Inferring the coordination of antimony in selenium from glass-transition temperatures

Problem

Five Sb–Se glasses with antimony atomic fraction x have the glass-transition temperatures Tg listed below. The values were made for this exercise and are rounded to the kelvin. They describe no measured sample.

i | x | Tg (K)
1 | 0.01 | 318
2 | 0.02 | 327
3 | 0.03 | 335
4 | 0.04 | 347
5 | 0.05 | 357

Each temperature has an independent random error of standard deviation σ = 1 K, rounding included. Two further errors are common to all five points: a thermometer offset of standard deviation 2 K, and a relative error of the composition scale of standard deviation 0.02. All errors have zero mean and are mutually independent.

Using the agglomeration model below, find the transition temperature T₀ of the host, the initial slope s = dTg/dx at x = 0, the coordination r′ of antimony and the bond-energy difference Δ. Give the random error of each, and the total error of r′.

The model

1. Every Se atom forms r bonds and every Sb atom forms r′ bonds, with r′ ≠ r. We assume r = 2 and leave r′ unknown.

2. The network grows by joining atoms in pairs at random. The probability of a pair is proportional to the two atomic fractions, to the number of ways of choosing one bonding site on each atom, and to exp(−E/kT). Here k is Boltzmann's constant and E is the energy of the bond, lower for a stronger bond and independent of x and T.

3. Tg(x) is the temperature at which agglomeration leaves the local composition stationary: the Sb fraction in newly formed pairs equals x. Its limit T₀ for x → 0 is finite and positive.

4. Sb–Sb bonds do not form.

We impose premise 4 after deriving the slope, so that its role can be seen.

From pair probabilities to the slope

The site counts for Se–Se, Se–Sb and Sb–Sb pairs are r², 2rr′ and r′², where the 2 counts both orders of the mixed pair. Dividing out the site count and Boltzmann factor of Se–Se leaves the weights (1 − x)², 2ux(1 − x) and vx², with

u = (r′/r) exp(−Δ/kT),  v = (r′/r)² exp(−Δ′/kT).  (1)

The energy differences are Δ = E(Se–Sb) − E(Se–Se) and Δ′ = E(Sb–Sb) − E(Se–Se). Let Z be the sum of the three weights. Half the atoms of a mixed pair are antimony, so the Sb fraction in new pairs is p = [ux(1 − x) + vx²]/Z. Subtracting x gives

p − x = x(1 − x)[u − 1 − (2u − 1 − v)x]/Z.

For 0 < x < 1, premise 3 therefore requires

u − 1 = (2u − 1 − v)x.  (2)

As x → 0 this forces u → 1, which ties the energy difference to T₀:

Δ = kT₀L,  where L = ln(r′/r).  (3)

By (1) and (3), du/dT = L/T₀ at T₀. Differentiating (2) along Tg(x) at x = 0 gives (L/T₀)s = 1 − v₀, where v₀ is v at T₀. Hence

s = (1 − v₀)T₀/L.  (4)

Premise 4 sets v = 0, and the initial slope becomes

s = T₀/ln(r′/r).  (5)

The data lie at finite x, so we also need the whole curve. With v = 0, equation (2) gives u = (1 − x)/(1 − 2x), while (1) and (3) give ln u = L(1 − T₀/Tg). Equating the two expressions yields

Tg = T₀/[1 − g(x)/L],  where g(x) = ln[(1 − x)/(1 − 2x)].  (6)

For r′ > r this temperature is finite and positive on 0 ≤ x < (r′ − r)/(2r′ − r).

Inverting the data

Equation (6) is a straight line in the variables g and y = 1/Tg:

y = a − bg,  with a = 1/T₀ and b = 1/(T₀L).

Write Tᵢ for the tabulated temperatures. An error δTᵢ changes yᵢ by −δTᵢ/Tᵢ² to first order, so the least-squares weights, the inverse variances of the yᵢ, are wᵢ = Tᵢ⁴/σ². Define

W = Σwᵢ,  ḡ = Σwᵢgᵢ/W,  ȳ = Σwᵢyᵢ/W,  dᵢ = gᵢ − ḡ,  S = Σwᵢdᵢ².

Setting the derivatives of χ² = Σwᵢ(yᵢ − a + bgᵢ)² with respect to a and b to zero gives

b = −Σwᵢdᵢyᵢ/S,  a = ȳ + bḡ.  (7)

The data yield W = 6.50 × 10¹⁰ K², S = 1.55 × 10⁷ K², ḡ = 0.03432 and ȳ = 0.0029540 K⁻¹. Then a = 0.0032239 K⁻¹ and b = 0.007863 K⁻¹. The fitted curve compares with the data as follows.

i | g | fitted Tg (K) | datum minus fit (K)
1 | 0.01015 | 318.1 | -0.1
2 | 0.02062 | 326.6 | 0.4
3 | 0.03142 | 335.9 | -0.9
4 | 0.04256 | 346.1 | 0.9
5 | 0.05407 | 357.3 | -0.3

The minimum is χ² = 1.9 for three degrees of freedom. The model parameters follow from

T₀ = 1/a,  L = a/b,  r′ = r exp(a/b),  s = b/a²,  Δ = k/b.  (8)

How the errors carry through

We work to first order in all errors. Errors δyᵢ and δgᵢ displace point i from the true line by eᵢ = δyᵢ + b δgᵢ. Because (7) is linear in the yᵢ,

δb = −Σwᵢdᵢeᵢ/S,  δa = ē + ḡ δb,  where ē = Σwᵢeᵢ/W.  (9)

Differentiating (8) and using a − bḡ = ȳ gives

δT₀ = −T₀²(ē + ḡ δb),
δL = ē/b − ȳ δb/b²,
δr′ = r′ δL,
δs/s = (1/b − 2ḡ/a)δb − 2ē/a,
δΔ/Δ = −δb/b.  (10)

For the random temperature errors the eᵢ are independent, with variances 1/wᵢ. Then ē has variance 1/W and δb has variance 1/S. Their covariance is proportional to Σwᵢdᵢ, which vanishes by the definition of ḡ. The standard deviations are therefore

σ(T₀) = T₀² √(1/W + ḡ²/S),
σ(L) = √[1/(b²W) + ȳ²/(b⁴S)],
σ(r′) = r′σ(L),
σ(s) = s √[(1/b − 2ḡ/a)²/S + 4/(a²W)],
σ(Δ) = Δ/(b√S).

With these random errors, the inferred parameters of the model are

T₀ = 310.2 ± 0.9 K,
s = 757 ± 20 K per unit atomic fraction,
L = 0.410 ± 0.012,
r′ = 3.014 ± 0.037,
Δ = 10.96 ± 0.35 meV.

The term containing S, which comes from the gradient b, supplies 99.8 % of the variance of L. The range of (6) ends at x = 0.25, above all five compositions. The positive Δ means that at T₀ the Boltzmann factor of the mixed bond offsets the larger number of sites on antimony.

The common errors move all points together. A thermometer that reads high by τ gives eᵢ = −τ/Tᵢ². For τ = 2 K, equations (9) and (10) give δr′ = 0.0067.

Compositions overstated by a fraction ε give δgᵢ = εxᵢ dg/dx, so that

eᵢ = bεxᵢ/[(1 − xᵢ)(1 − 2xᵢ)].

For ε = 0.02 the shift is δr′ = 0.027, larger than that from the thermometer. Adding the three independent contributions in quadrature gives

r′ = 3.01 ± 0.05.

The total standard error of L is 0.015. The value ln(3/r) lies 0.3 such errors from the fitted L, and ln(4/r) lies 19 away. Within the model, the data select threefold antimony.

What the inference rests on

Equation (5) refers to the tangent at x = 0. Expanding (6) gives

Tg = T₀[1 + x/L + (3/(2L) + 1/L²)x² + …],

so for L > 0 the curve bends upward. An unweighted straight line of Tg against x through the five data has slope 980 K and intercept 307.4 K. Inserted in (5), these give r′ = 2.74, which is too low by 6.0 total standard errors. The same procedure applied to the five fitted temperatures gives 2.74, so the shift comes from the curvature and not from the scatter.

The antimony fraction x runs along the horizontal axis of the figure, which compares the five temperatures with the curve (6) for T₀ = 310.2 K and L = 0.410, its tangent at x = 0 and the unweighted straight line. The curve bends upward from the tangent, whose slope s = 757 K is the one required in (5). The straight line passes close to the data, but it has the steeper slope of 980 K and meets x = 0 below T₀.

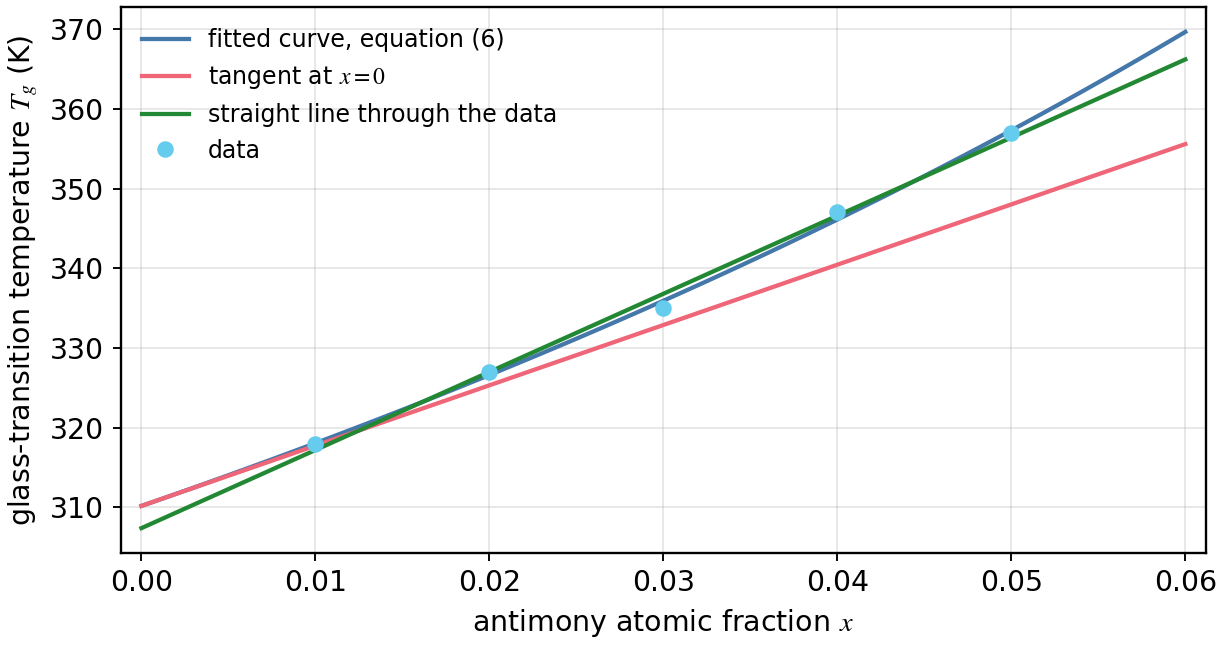

The coordinations enter (6) through their ratio, so the inferred r′ is proportional to the assumed r. Finally, if premise 4 is dropped, equation (4) shows that T₀ and s fix the combination L/(1 − v₀). A modifier with r′ = 1 and v₀ = 2.7 has the same T₀ and the same initial slope as our fit. Reading r′ = 3 from the initial slope thus requires both the twofold host and the exclusion of Sb–Sb bonds.